# Spacer and mandrel targets for $2^N$-fold pitch division

In spacer-defined patterning, each generation places two spacers on every existing line and then removes that line. After $N$ generations, one printed mandrel has become $2^N$ lines. The derivation below finds the mandrel width and the $N$ spacer widths that put these lines on a uniform pitch.

## 1. Premises and notation

The pattern is an infinite array of straight, parallel lines. All widths are measured horizontally, across the lines.

- The printed mandrels have width $s_0$ and pitch $P_0$.
- Generation $k$, with $k=1,\dots,N$, leaves a spacer of width $s_k$ on each sidewall of every line present. The lines that carried the spacers, called cores, are then removed completely.
- The spacers of generation $k$ are the cores of generation $k+1$. If they are transferred into another layer in between, their widths and centres do not change.
- Facing spacers do not touch: a gap that receives spacers of width $s_k$ is wider than $2s_k$.
- The final lines are the spacers of the last generation or features transferred from them without a change of width. The final line width is therefore $w=s_N$.
- The target is a uniform final pitch $p$, with $0<w<p$.

A "gap" is the open space between two neighbouring lines. Since all final lines have the same width $w$, a uniform pitch $p$ means that every final gap has the width $p-w$.

## 2. What one generation does

Just before generation $k$, the lines have width $s_{k-1}$. The generation then acts by two rules:

1. **An existing gap shrinks.** A gap of width $g$ receives one spacer from each side and becomes a gap of width $g-2s_k$.
2. **A core becomes a gap.** Removing a core of width $s_{k-1}$ leaves a new gap of width $s_{k-1}$ between its two spacers.

Each core yields two lines, so the number of lines per mandrel period doubles. There are $2^{k-1}$ lines per period before generation $k$ and $2^N$ at the end.

## 3. The families of final gaps

Group the final gaps by the generation in which they were created. Family $k$, with $1\le k\le N$, contains the gaps left by the cores removed in generation $k$. It has $2^{k-1}$ members per mandrel period.

By rule 2, such a gap starts with width $s_{k-1}$. By rule 1, each later generation $i$ takes $2s_i$ from it. Its final width is

$$
G_k=s_{k-1}-2\sum_{i=k+1}^{N}s_i ,\qquad k=1,\dots,N ,
$$

where an empty sum is zero.

There is one more gap per period: the original space between neighbouring mandrels, called family 0. It starts with width $P_0-s_0$ and is narrowed in all $N$ generations:

$$
G_0=P_0-s_0-2\sum_{i=1}^{N}s_i .
$$

The families account for every gap, because

$$
1+\sum_{k=1}^{N}2^{k-1}=2^N ,
$$

which equals the number of lines per period.

## 4. The conditions for uniform pitch

Uniform pitch requires $G_k=p-w$ for every $k$ from 0 to $N$. Together with $s_N=w$, these are $N+2$ equations for the $N+2$ quantities $s_0,\dots,s_N$ and $P_0$.

The last spacer is fixed first, so it is convenient to count backwards from it. Define

$$
a_j=s_{N-j},\qquad j=0,\dots,N .
$$

Then $a_0=w$ is the last spacer and $a_N=s_0$ is the mandrel. Setting $k=N-j+1$ in the expression for $G_k$ gives

$$
a_j-2\sum_{m=0}^{j-2}a_m=p-w ,\qquad j=1,\dots,N .
$$

Each equation expresses $a_j$ through widths with smaller indexes. The widths are therefore determined one after another, and the solution is unique.

## 5. Solving for the widths

**Step 1: remove the sum.** For $j\ge2$, subtract the equation for $j-1$ from the equation for $j$. The two sums differ by the single term $a_{j-2}$, so

$$
a_j-a_{j-1}-2a_{j-2}=0 .
$$

**Step 2: form sums of neighbours.** Adding $2a_{j-1}+2a_{j-2}$ to both sides gives

$$
a_j+a_{j-1}=2\,(a_{j-1}+a_{j-2}) .
$$

The sum of two neighbouring widths thus doubles at each step. Its first value follows from the equation for $j=1$, which reads $a_1=p-w$. Hence $a_1+a_0=p$, and repeated doubling gives

$$
a_j+a_{j-1}=2^{j-1}p ,\qquad j=1,\dots,N .
$$

**Step 3: write the alternating sum.** Solve this relation for $a_j$ and insert it repeatedly into itself until $a_0=w$ is reached:

$$
a_j=p\left[2^{j-1}-2^{j-2}+\dots+(-1)^{j-1}\right]+(-1)^jw .
$$

For $j=0$ the bracket is empty and equals zero.

**Step 4: sum the series.** The bracket is a geometric series. Factoring out $(-1)^{j-1}$ gives

$$
(-1)^{j-1}\sum_{i=0}^{j-1}(-2)^i
=(-1)^{j-1}\,\frac{1-(-2)^j}{3}
=\frac{2^j-(-1)^j}{3} .
$$

The last equality uses $(-1)^{j-1}(-2)^j=-2^j$. The width targets are therefore

$$
\boxed{\,s_{N-j}=\frac{2^j-(-1)^j}{3}\,p+(-1)^jw ,\qquad j=0,\dots,N\,}
$$

The coefficients of $p$ are the Jacobsthal numbers $J_j=[2^j-(-1)^j]/3$.

| $j$ | $J_j$ | Width $s_{N-j}$ |
|---|---|---|
| 0 | 0 | $w$ |
| 1 | 1 | $p-w$ |
| 2 | 1 | $p+w$ |
| 3 | 3 | $3p-w$ |
| 4 | 5 | $5p+w$ |

For double patterning, the mandrel is in row $j=1$. For quadruple patterning it is in row $j=2$, and for octuple patterning in row $j=3$. Adding a generation at fixed $p$ and $w$ leaves the earlier rows unchanged and adds a new mandrel row. The widths keep their places when counted from the last spacer.

## 6. The mandrel pitch

The condition $G_0=p-w$ has not yet been used. In the backward notation it reads

$$
P_0=p-w+a_N+2\sum_{m=0}^{N-1}a_m .
$$

To evaluate the right-hand side, regroup the widths into neighbouring pairs:

$$
a_N+2\sum_{m=0}^{N-1}a_m
=a_0+\sum_{j=1}^{N}(a_j+a_{j-1}) .
$$

The pair sums are $2^{j-1}p$, and their total is $(2^N-1)p$. With $a_0=w$,

$$
P_0=p-w+w+(2^N-1)p=2^Np .
$$

This agrees with the line count: $2^N$ lines at pitch $p$ fill one mandrel period.

## 7. Checking the geometry

**All widths are positive.** For $j=0$ the width is $w>0$. For $j\ge1$, the formula for $J_j$ gives $J_j\ge1$. If $j$ is odd, the width is $J_jp-w\ge p-w>0$. If $j$ is even, it is $J_jp+w>0$.

**No gap closes on the way.** After a gap has been created, later generations can only narrow it. Its final width is $p-w>0$, so it was open at every earlier stage. The premise that facing spacers do not touch is thus satisfied.

**The line centres are evenly spaced.** This check does not use the gap families. A core of width $s_{k-1}$ carries spacers of width $s_k$, whose centres lie at distances

$$
\pm\frac{s_{k-1}+s_k}{2}=\pm\frac{2^{N-k}p}{2}
$$

from the core's centre. Measured from the centre of the mandrel, a final line therefore lies at

$$
x=\frac p2\sum_{k=1}^{N}\varepsilon_k2^{N-k},\qquad \varepsilon_k=\pm1 .
$$

Write $\varepsilon_k=2b_k-1$, where $b_k$ is 0 or 1. The binary number $B=\sum_k b_k2^{N-k}$ takes each integer value from 0 to $2^N-1$ once, and

$$
x=p\left(B-\frac{2^N-1}{2}\right).
$$

The $2^N$ lines from one mandrel are therefore spaced by $p$. The next mandrel is shifted by $2^Np$, so its lines continue the same grid.

## 8. Intermediate patterns

The same argument, stopped after generation $k$, gives an intermediate pattern of uniform pitch $2^{N-k}p$. With $j=N-k$, the fraction of that pitch occupied by a line is

$$
\frac{a_j}{2^jp}=\frac13+\frac{(-1)^j}{2^j}\left(\frac wp-\frac13\right).
$$

This relation also covers the printed mandrels, for which $j=N$. The difference from one third changes sign and halves with each step back from the final pattern. Two consequences follow:

- If $w=p/3$, the lines occupy one third of the pitch at every stage.
- If $w=p/2$, the final lines and gaps are equal, but the mandrels approach one third of their pitch as $N$ grows.

Equal lines and spaces at the end therefore do not imply equal mandrels and spaces at the start. For $w=p/2$ and $N\ge2$, the term in $1/2^N$ leaves the mandrel fraction different from one half.

The final pattern is compared with the patterns one, two and three generations before it by plotting the fraction of its own pitch that a line occupies in each, as a function of $w/p$. All four lines cross at $w=p/3$, where every fraction is one third. With each step back the slope changes sign and halves, so the earlier patterns stay closer to one third whatever the final line width.

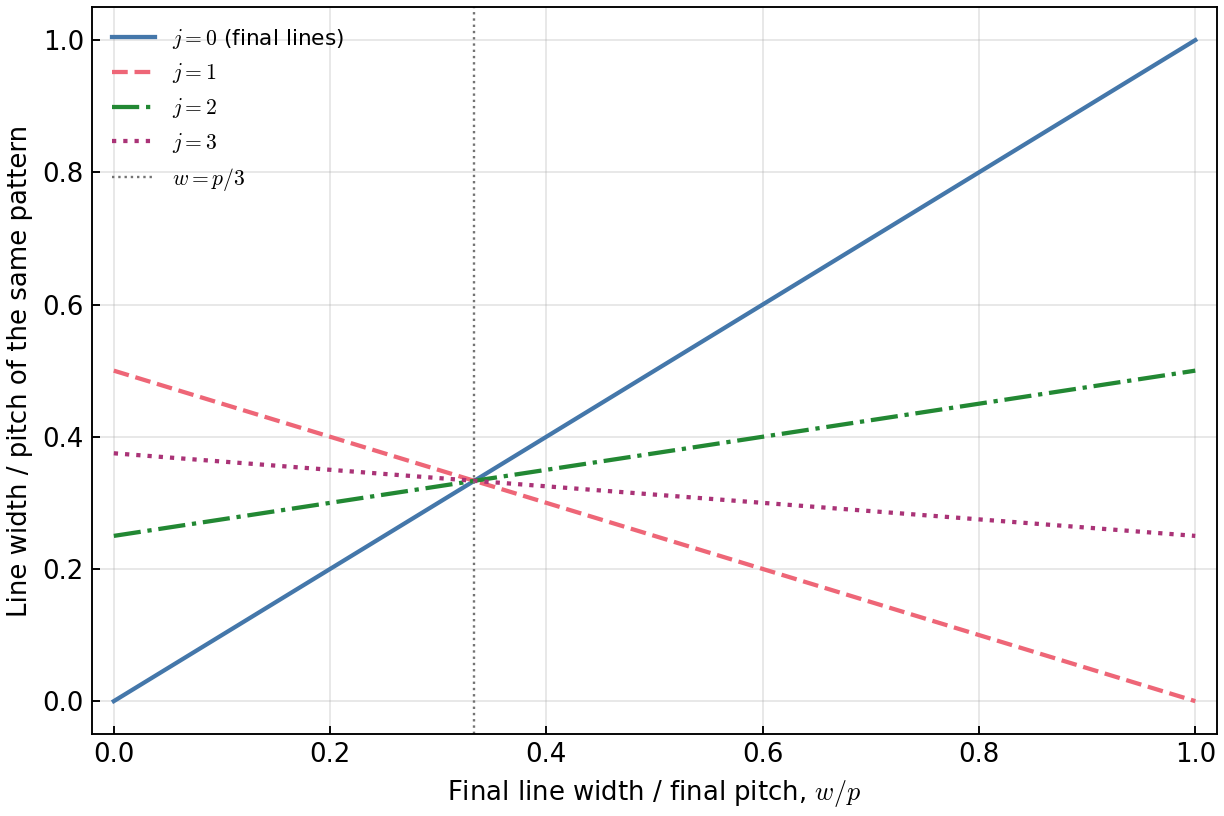

## 9. Which gaps reveal a width error

Suppose that one width deviates from its target by $\delta$, while the other widths and $P_0$ stay at theirs. The expressions for $G_k$ show directly which gaps change.

**Mandrel error, $s_0\to s_0+\delta$.** The family 1 gap changes by $+\delta$ and the family 0 gap by $-\delta$. All other gaps keep their width.

**Intermediate spacer error, $s_k\to s_k+\delta$ with $1\le k\le N-1$.**

- The $2^k$ gaps of family $k+1$ change by $+\delta$, because the removed core was wider by $\delta$.
- The gaps of families 0 to $k-1$ change by $-2\delta$, because each received two such spacers. There are $2^{k-1}$ of them per period.
- The gaps of family $k$ and of families above $k+1$ do not change, because $s_k$ does not occur in their widths.

The changes add up to $2^k\delta-2^{k-1}(2\delta)=0$. This must be so, since neither the period nor the final line width has changed.

**Last spacer error, $s_N\to s_N+\delta$.** Every final line widens by $\delta$. The $2^{N-1}$ gaps of families 0 to $N-1$ change by $-2\delta$, while the gaps of family $N$ keep their width.

## 10. Illustration: octuple patterning

Take $N=3$, a final pitch of 10 nm and a final line width of 5 nm. The boxed formula and $P_0=2^Np$ give these targets:

| Quantity | Formula | Target in nm |
|---|---|---|
| Third spacer, $s_3$ | $w$ | 5 |
| Second spacer, $s_2$ | $p-w$ | 5 |
| First spacer, $s_1$ | $p+w$ | 15 |
| Mandrel width, $s_0$ | $3p-w$ | 25 |
| Mandrel pitch, $P_0$ | $8p$ | 80 |

Inserting these targets into the four gap expressions confirms the uniform pitch:

- $G_3=s_2$ gives 5 nm.
- $G_2=s_1-2s_3$ gives 5 nm.
- $G_1=s_0-2(s_2+s_3)$ gives 5 nm.
- $G_0=P_0-s_0-2(s_1+s_2+s_3)$ gives 5 nm.

Now let the first spacer be too wide by 0.5 nm, with all other widths and the mandrel pitch on target. Section 9 with $k=1$ gives the new gaps:

| Family | Gaps per period | Change | New gap in nm |
|---|---|---|---|
| 0 | 1 | $-2\delta$ | 4 |
| 1 | 1 | 0 | 5 |
| 2 | 2 | $+\delta$ | 5.50 |
| 3 | 4 | 0 | 5 |

The positions of the removed cores fix the order of these gaps. The family 1 gap lies at the mandrel centre, with a family 2 gap on either side of it at the position of a first spacer. The four family 3 gaps lie at the positions of the second spacers, between the others. Across one period the families therefore appear in the order 3, 2, 3, 1, 3, 2, 3, 0. The error in the first spacer shows up as two widened gaps placed symmetrically about the mandrel centre and one narrowed gap between neighbouring mandrel groups.